Heterogeneity bias of two-scan defect counts: bridges and shallow residues after resist development

PROBLEM

A developed resist layer is scanned twice over the same area S = 500 cm². The two defect maps are matched by position. Scan 1 reports n₁ defects, scan 2 reports n₂, and m defects appear on both maps. The two-scan estimate of the total number of defects is

  N̂ = n₁n₂/m, for m > 0.  (1)

The layer is accepted if N̂/S does not exceed D_lim = 3.5 cm⁻².

Take a model layer with an assumed N = 2000 defects, so that the true density is 4 cm⁻², above the limit. Each defect is a bridge with assumed probability w = 0.4, otherwise a shallow residue. Two inspection recipes have these assumed capture probabilities:

  Recipe A: bridges p_b = 0.9, residues p_r = 0.2
  Recipe B: bridges q_b = 0.3, residues q_r = 0.7

Premises:
• Each defect draws its pair of capture probabilities (c₁, c₂) from one common distribution, with E[c₁c₂] > 0. E denotes the expectation.
• Different defects are independent, in their draws and in their detection.
• Given (c₁, c₂), the two scans detect a defect independently.
• Scanning leaves the defects unchanged. There are no false counts and no errors of matching or classification.

(a) Find the large-N limit of N̂/N. Specialise it to identical scans.
(b) Recipe A is run twice. Find the expected counts, the estimate, the true and estimated numbers of hidden defects, and the verdict.
(c) Compare the bias in (b) with the sampling scatter.
(d) Repeat the estimate for recipe A followed by recipe B.
(e) Recipe A is run twice and (1) is applied to each class separately. Find the total. Then let the residue thickness t be exponentially distributed with assumed mean t₀ = 2 nm, and assume the capture law c(t) = 1 − exp(−t/t_c) with t_c = 8 nm. Find the total again.

SOLUTION

Counts and probabilities are pure numbers; densities are in cm⁻².

(a) Limit of the estimate

For one defect let X₁ = 1 if scan 1 detects it and X₁ = 0 otherwise; likewise X₂. By conditional independence, both scans detect it with probability c₁c₂. Average over the distribution:

  μ₁ = E[X₁] = E[c₁],  μ₂ = E[X₂] = E[c₂],  μ₁₂ = E[X₁X₂] = E[c₁c₂].

The counts n₁, n₂ and m are sums of X₁, X₂ and X₁X₂ over N independent, identically distributed defects. By the strong law of large numbers, n₁/N → μ₁, n₂/N → μ₂ and m/N → μ₁₂ as N → ∞. Since μ₁₂ > 0, N̂/N → μ₁μ₂/μ₁₂. Define the large-sample value of the estimate:

  N* = N E[c₁]E[c₂]/E[c₁c₂].  (2)

Insert μ₁₂ = μ₁μ₂ + Cov(c₁, c₂):

  N* = N/[1 + Cov(c₁, c₂)/(μ₁μ₂)].  (3)

Positive covariance gives N* < N; negative covariance gives N* > N. If either scan has the same capture probability for all defects, the covariance vanishes and N* = N.

Identical scans: c₁ = c₂ = c, with mean μ, variance σ² and coefficient of variation CV = σ/μ. The covariance is then σ², and

  N* = N/(1 + CV²).  (4)

Any nonzero spread in c makes N* smaller than N.

Two classes: a bridge deviates from the recipe A mean by (1 − w)(p_b − p_r), a residue by −w(p_b − p_r); likewise for recipe B. Weight the products of the deviations by w and 1 − w:

  Cov(p, q) = w(1 − w)(p_b − p_r)(q_b − q_r).  (5)

Setting q = p gives the variance for recipe A.

(b) Recipe A twice

  μ = w p_b + (1 − w)p_r = 0.480
  σ² = w(1 − w)(p_b − p_r)² = 0.1176
  μ₁₂ = μ² + σ² = 0.348
  CV² = σ²/μ² = 0.510

Expected counts: Nμ = 960 in each scan, Nμ₁₂ = 696 in both. From (4),

  N* = 2000/1.510 = 1324,
  N*/S = 2.65 cm⁻² < D_lim.

At this value the layer is accepted, although its true density exceeds the limit.

Mechanism: (1) divides n₂ by m/n₁, so it treats m/n₁ as the mean capture probability of scan 2. But m/n₁ → μ₁₂/μ = 0.725, against the true mean 0.480. Bridges make up a fraction w p_b/μ = 0.750 of the defects found by scan 1, against 0.4 of the population. The rescan is therefore graded on a sample enriched in easy defects.

Hidden defects are those on neither map. The maps hold n₁ + n₂ − m distinct defects, with expectation 1224. The estimated hidden number is

  Ĥ = N̂ − (n₁ + n₂ − m) = (n₁ − m)(n₂ − m)/m.

Its large-sample value H* and the true expected hidden number H are

  H* = N(μ − μ₁₂)²/μ₁₂ = 100,
  H = N E[(1 − c)²] = N[(1 − μ)² + σ²] = 776.

Both follow by subtracting the same expected number of distinct defects, from N* and from N respectively. The whole bias thus falls on the hidden population:

  H − H* = N − N* = N CV²/(1 + CV²) = 676.  (6)

This is a missing density of 1.35 cm⁻². The estimate accounts for 12.9 % of the hidden defects.

(c) Bias against scatter

Expand (1) to first order in the relative deviations of the three counts from their means:

  N̂/N* − 1 ≈ (1/N) Σ (Z − 1),  Z = X₁/μ₁ + X₂/μ₂ − X₁X₂/μ₁₂.

The sum runs over the defects, and E[Z] = 1. Square Z and use X₁² = X₁, X₂² = X₂:

  E[Z²] = 1/μ₁ + 1/μ₂ + 1/μ₁₂ + 2μ₁₂/(μ₁μ₂) − 2/μ₁ − 2/μ₂,
  V = Var Z = 1/μ₁₂ − 1/μ₁ − 1/μ₂ + 2μ₁₂/(μ₁μ₂) − 1.

By the central limit theorem, the large-sample standard deviation of N̂ for a given total N is

  SD = N*√(V/N).  (7)

For recipe A twice, V = 0.728 and SD = 25 defects, or 0.051 cm⁻². The bias (6) is 27 standard deviations, and N* lies 17 standard deviations below the acceptance count S·D_lim = 1750.

A larger area with the same defect population raises N. The relative scatter falls as 1/√N, while the ratio N*/N stays fixed. More area does not remove the bias.

(d) Recipe A, then recipe B

  μ₁ = 0.480,  μ₂ = w q_b + (1 − w)q_r = 0.540
  Cov = −0.0672, from (5)
  μ₁₂ = μ₁μ₂ + Cov = 0.192

Expected counts: 960 in scan 1, 1080 in scan 2, 384 in both. From (3),

  N* = 2700,  N*/S = 5.40 cm⁻² > D_lim.

The layer is rejected, but the total is overestimated by 35 %. The recipes favour opposite classes, so the overlap is smaller than Nμ₁μ₂. The underestimate in (4) does not carry over to unlike scans with negative covariance.

(e) Class-by-class estimate

With c constant inside a class, CV = 0 there, and (4) returns the class size. From the expected counts:

  Bridges: 720 per scan, 648 in both, estimate 800
  Residues: 240 per scan, 48 in both, estimate 1200

The total is 2000 = N, and the layer is rejected.

Now let the residues vary in thickness, with probability density exp(−t/t₀)/t₀ for t ≥ 0. Put r = t₀/t_c = 0.25. For k ≥ 0, integration over t gives

  E[exp(−kt/t_c)] = 1/(1 + kr).

Use k = 1 and k = 2. Within the residue class,

  E[c] = 1 − 1/(1 + r) = r/(1 + r) = 0.200,
  E[c²] = 1 − 2/(1 + r) + 1/(1 + 2r) = 2r²/[(1 + r)(1 + 2r)] = 0.0667,
  CV² = E[c²]/E[c]² − 1 = 1/(1 + 2r) = 0.667.

The mean equals p_r, so the expected residue count per scan is still 240. The expected overlap rises from 48 to 80. By (4) the residue estimate drops to

  N(1 − w)/(1 + CV²) = 720.

Adding the bridges gives 1520 defects, or 3.04 cm⁻² < D_lim. At this value the layer is again wrongly accepted. Splitting by class removes the bias due to the difference between classes and leaves the bias due to the spread within each class.

The estimated density N*/S is plotted against p_r at fixed w = 0.4, p_b = 0.9, q_b = 0.3 and q_r = 0.7; for the class-by-class curve, r is varied so that the mean residue capture probability r/(1 + r) equals p_r. For p_r < p_b, recipe A run twice falls short of the true 4 cm⁻² and accepts the layer below p_r = 0.43, while A followed by B overshoots; both biases vanish at p_r = p_b. The class-by-class estimate stays below the true density throughout, because the residues still differ in thickness.

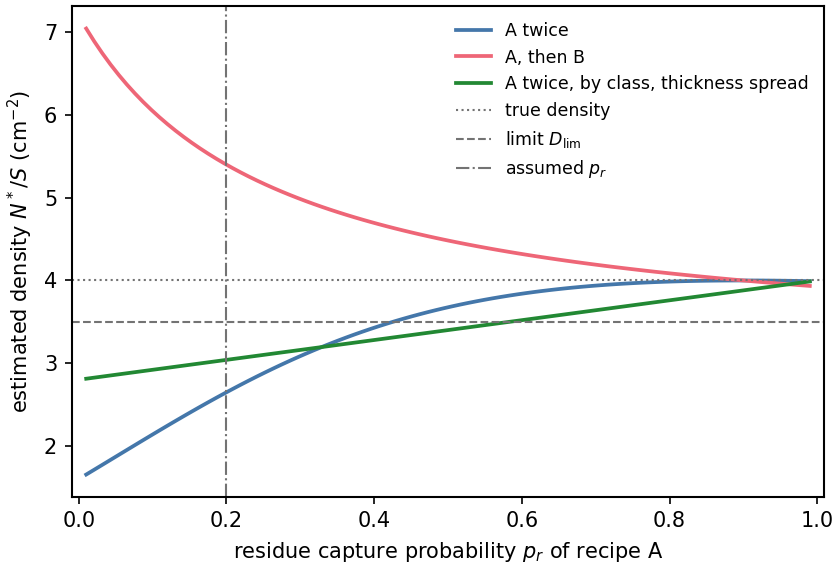

